The constant-resistance assumption in the peak current of a charged-device discharge

Lecturer: A charged device is modelled by a capacitance C, initially at voltage V0, which discharges through an inductance L and a resistance R in series. With damping ratio z = (R/2)√(C/L) and 0 < z < 1, the first current peak is

I_p = V0 √(C/L) exp(−z arccos z / √(1−z²)),

with the angle in radians. The derivation assumes that R has its final value from the first instant.

Student: The circuit closes through a spark. If the spark starts out more resistive than it ends up, why should I trust a formula that contains the final R?

Lecturer: Let us find where the constant R enters, and then drop it. Let q be the charge on C and i = −dq/dt the discharge current. Three scaled variables remove the units:

s = t/√(LC), x = q/(C V0), y = i √(L/C)/V0.

With a constant R, the definition of current and Kirchhoff's voltage law read

x′ = −y, y′ = x − 2z y,

where the prime means d/ds. At s = 0 we have x = 1 and y = 0. Eliminating x gives y″ + 2z y′ + y = 0, with y(0) = 0 and y′(0) = 1.

Student: And the constant R is the constant coefficient 2z.

Lecturer: Yes. That is what allows a damped sine as the solution. With ν = √(1−z²),

y0(s) = e^(−zs) sin(νs)/ν.

Put φ = arccos z, so that cos φ = z and sin φ = ν. Differentiation gives

y0′(s) = e^(−zs) sin(φ − νs)/ν.

The first zero of this slope is at s_p = φ/ν. There sin(νs_p) = ν, so the peak height is y_p = e^(−z s_p). Multiplying by V0√(C/L) restores the formula for I_p.

Student: Put numbers in before you change anything.

Lecturer: Take a small package with C = 2 pF, charged to 500 V. For the short pin I assume L = 5 nH, and for the path after the spark has formed I assume R = 25 Ω. Then √(L/C) = 50 Ω and z = 0.250. The peak is 7.12 A, reached after 136 ps. These are results of the model package.

Student: Now let the resistance vary.

Lecturer: Write the total resistance as R + r(t), where r(t) ≥ 0 is the excess that the spark has while it forms. Keep L and C constant and lumped. With ρ(s) = r(t)√(C/L), the second equation becomes

y′ = x − 2z y − ρ(s) y.

The new term acts as a stream of small negative kicks to the current. During an interval du, the kick is −ρ(u) y(u) du.

Student: Then I need to know what one kick does later.

Lecturer: A unit kick at s = 0 sets y = 1 and x = 0. The constant-R equations then give an initial slope y′ = −2z. The function y0′ obeys the same differential equation, starts at 1, and has initial slope y0″(0) = −2z. So the response to a unit kick is y0′ itself. Adding the responses to all kicks gives an exact relation:

y(s) = y0(s) − ∫₀^s y0′(s−u) ρ(u) y(u) du.

Student: The unknown y is still under the integral.

Lecturer: To first order in ρ, replace it there by y0. The peak also moves in time, but y0 is flat at s_p, so the move changes the height at second order. The first-order relative loss of peak current is therefore

Λ = (1/y_p) ∫₀^(s_p) y0′(s_p−u) ρ(u) y0(u) du.

Student: That looks like an integral with exponentials and two different sines.

Lecturer: It simplifies. Since φ − ν(s_p−u) = νu, the response factor is

y0′(s_p−u) = y_p e^(zu) sin(νu)/ν.

The current factor is y0(u) = e^(−zu) sin(νu)/ν. The exponentials in u cancel, and

Λ = ∫₀^(s_p) ρ(u) sin²(νu)/ν² du.

Back in ordinary units, with ω_d = √(1−z²)/√(LC) and t_p = s_p√(LC),

I_peak ≈ I_p (1 − Λ), Λ = (1/L) ∫₀^(t_p) r(t) w(t) dt, w(t) = sin²(ω_d t)/(1−z²).

The weight w rises from 0 at the start to 1 at the peak.

Student: So the excess resistance counts least exactly where I was most worried about it. Why is the weight quadratic at early times?

Lecturer: It is a product of two factors that both start from zero. The first is the current: a resistance with no current through it drops no voltage. The second is the response of the peak height to a kick, y0′(s_p−u), which vanishes at u = 0. A kick given at the very start moves the peak in time and leaves its height unchanged to first order.

Student: Test the formula on a case where I know the answer. Suppose the excess never decays.

Lecturer: Then ρ is a constant, and the integral is

Λ = ρ (φ/ν − z)/(2ν²).

The original formula must give the same result, because a constant excess raises z by ρ/2. The logarithm of y_p is −zφ/ν. Using dφ/dz = −1/ν and dν/dz = −z/ν, its derivative is

d(−zφ/ν)/dz = −(φ/ν − z)/ν².

Multiplied by ρ/2, this is −Λ. The two routes agree.

Student: Now give me a spark that decays.

Lecturer: I assume r(t) = r0 e^(−t/τ), with r0 = 50 Ω and τ = 20 ps. In scaled form ρ0 = r0√(C/L) = 1 and θ = τ/√(LC) = 0.200. Write sin²(νu) = (1 − cos 2νu)/2 and set E = e^(−s_p/θ). Integration up to the peak gives

Λ = (ρ0/(2ν²)) { θ(1−E) − [θ + E(θ(1−2z²) + 4zν²θ²)]/(1+4ν²θ²) }.

Student: I can't see the size of anything in that.

Lecturer: Extend the upper limit to infinity, which sets E = 0. Then

Λ∞ = 2ρ0θ³/(1 + 4ν²θ²).

The added part of the integrand is nonnegative, so Λ∞ lies above Λ. For θ → 0 it tends to 2ρ0θ³, which in ordinary units is 2(r0τ/L)(τ²/(LC)). At fixed r0, halving a short decay time divides the loss by a factor that tends to 8.

Student: And for the small package?

Lecturer: The integral up to the peak gives Λ = 1.37 percent, or 0.0974 A out of 7.12 A. The simpler Λ∞ gives 1.39 percent.

Student: I would have averaged the excess resistance from the start to the peak, and added that average to R.

Lecturer: The average of ρ is ρ0θ(1−E)/s_p. Inserted into the constant-excess result, it predicts a loss of 8.70 percent, more than five times Λ. The average gives the early resistance the same weight as the later resistance. Adding all of r0 to R for the whole discharge is worse: the original formula then predicts a loss of 38.1 percent, more than ten times Λ.

Student: But the current must at least start more slowly. Where does that show up?

Lecturer: In the time of the peak. For a short spark, take y0(u) ≈ u under the integral. After the spark has decayed, the first-order change in current is, to leading order in θ,

−y0′(s) ρ0 ∫₀^∞ u e^(−u/θ) du = −ρ0θ² y0′(s).

This is the first-order effect of replacing y0(s) by y0(s − ρ0θ²), a pure delay. In ordinary units the delay is r0τ²/L, here 4 ps. A delayed pulse has the same height, so the height loss has to come from the next power of θ.

Student: You expanded in ρ, and ρ0 is 1 here. That is no small number.

Lecturer: What has to be small is the effect of the excess on the current. We can check it by carrying the expansion in ρ0 to the eleventh order. For n = 0, 1, 2, … define

x_n = e^(−ns/θ) x, y_n = e^(−ns/θ) y.

They obey equations with constant coefficients:

x_n′ = −(n/θ) x_n − y_n,
y_n′ = x_n − (2z + n/θ) y_n − ρ0 y_(n+1).

All x_n start at 1 and all y_n at 0. Keep n from 0 to 11 and set y_12 = 0. The dropped function can reach y_0 through twelve couplings, each with a factor ρ0, so every order below the twelfth is retained. A matrix exponential then gives the current at any chosen time. I evaluate it at three times around the delayed peak, spaced by 0.05 in s, and take the top of the parabola through them.

Student: What loss does that give?

Lecturer: 1.24 percent, against 1.37 percent at first order. The difference is less than one fifth of the first-order loss.

Student: Make the starting resistance four times as large and keep the same τ.

Lecturer: First order scales with r0 and gives 5.47 percent. The larger system gives 3.83 percent. The first-order value is again the higher one.

Student: Is that a coincidence of your exponential decay?

Lecturer: No. For any finite, nonnegative r(t) for which the equations have a regular solution, Λ is an upper bound on the relative loss of the highest current in the first pulse. The proof needs the exact relation for y and its partner for the charge. A unit kick leaves x = −y0 at later times, so

x(s) = x0(s) + ∫₀^s y0(s−u) ρ(u) y(u) du,

where x0 is the scaled charge at constant R.

Student: And you need signs.

Lecturer: Up to s_p, both y0 and y0′ are nonnegative, and x0 = y0′ + 2z y0 is positive. The current y starts upward, since y′(0) = 1. As long as it stays nonnegative, the two relations give y ≤ y0 and x ≥ x0 > 0. Suppose y returned to zero at some time up to s_p. It would arrive from above, so its slope there could not be positive. But at y = 0 the circuit equation gives y′ = x > 0. This contradiction shows that y stays positive up to s_p.

Student: So y ≤ y0 throughout that interval.

Lecturer: Then replacing y by y0 under the integral can only increase the amount subtracted:

y(s_p) ≥ y0(s_p) − ∫₀^(s_p) y0′(s_p−u) ρ(u) y0(u) du = y_p(1 − Λ).

The time s_p lies within the first pulse, so the highest current of that pulse is at least y(s_p). Hence its relative loss is at most Λ.

Student: That makes the weighted integral useful even when the excess is large. How long may the decay last before the bound reaches one twentieth?

Lecturer: Keep r0 = 50 Ω and solve Λ = 1/20 for θ, using the expression with the finite upper limit. The result is τ = 34.4 ps. Since the integrand grows with τ at every time after the start, any shorter exponential decay with the same r0 has a smaller bound.

Λ stays close to zero for short decays, while the loss predicted from the averaged excess climbs from the start. Both are plotted against τ, together with Λ∞, for r0 = 50 Ω, C = 2 pF, L = 5 nH and R = 25 Ω. Λ∞ is hard to tell from Λ at short τ and rises visibly above it at longer τ.

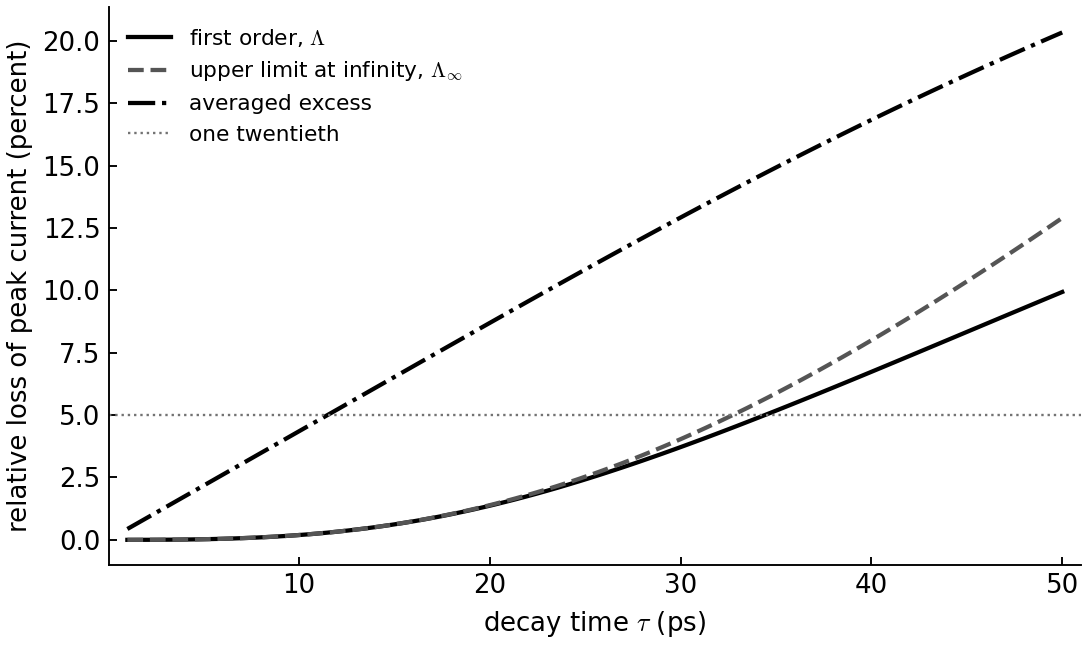

Student: So my objection to the constant R was right, but I attached it to the wrong part of the pulse.

Lecturer: The weight makes that precise. An excess resistance shortly before the peak counts almost fully, because w tends to 1 there. An equal excess over an equally short interval at the start counts far less, because w tends to 0 there. For the assumed spark, the corrected first-order peak of the small package is 7.02 A.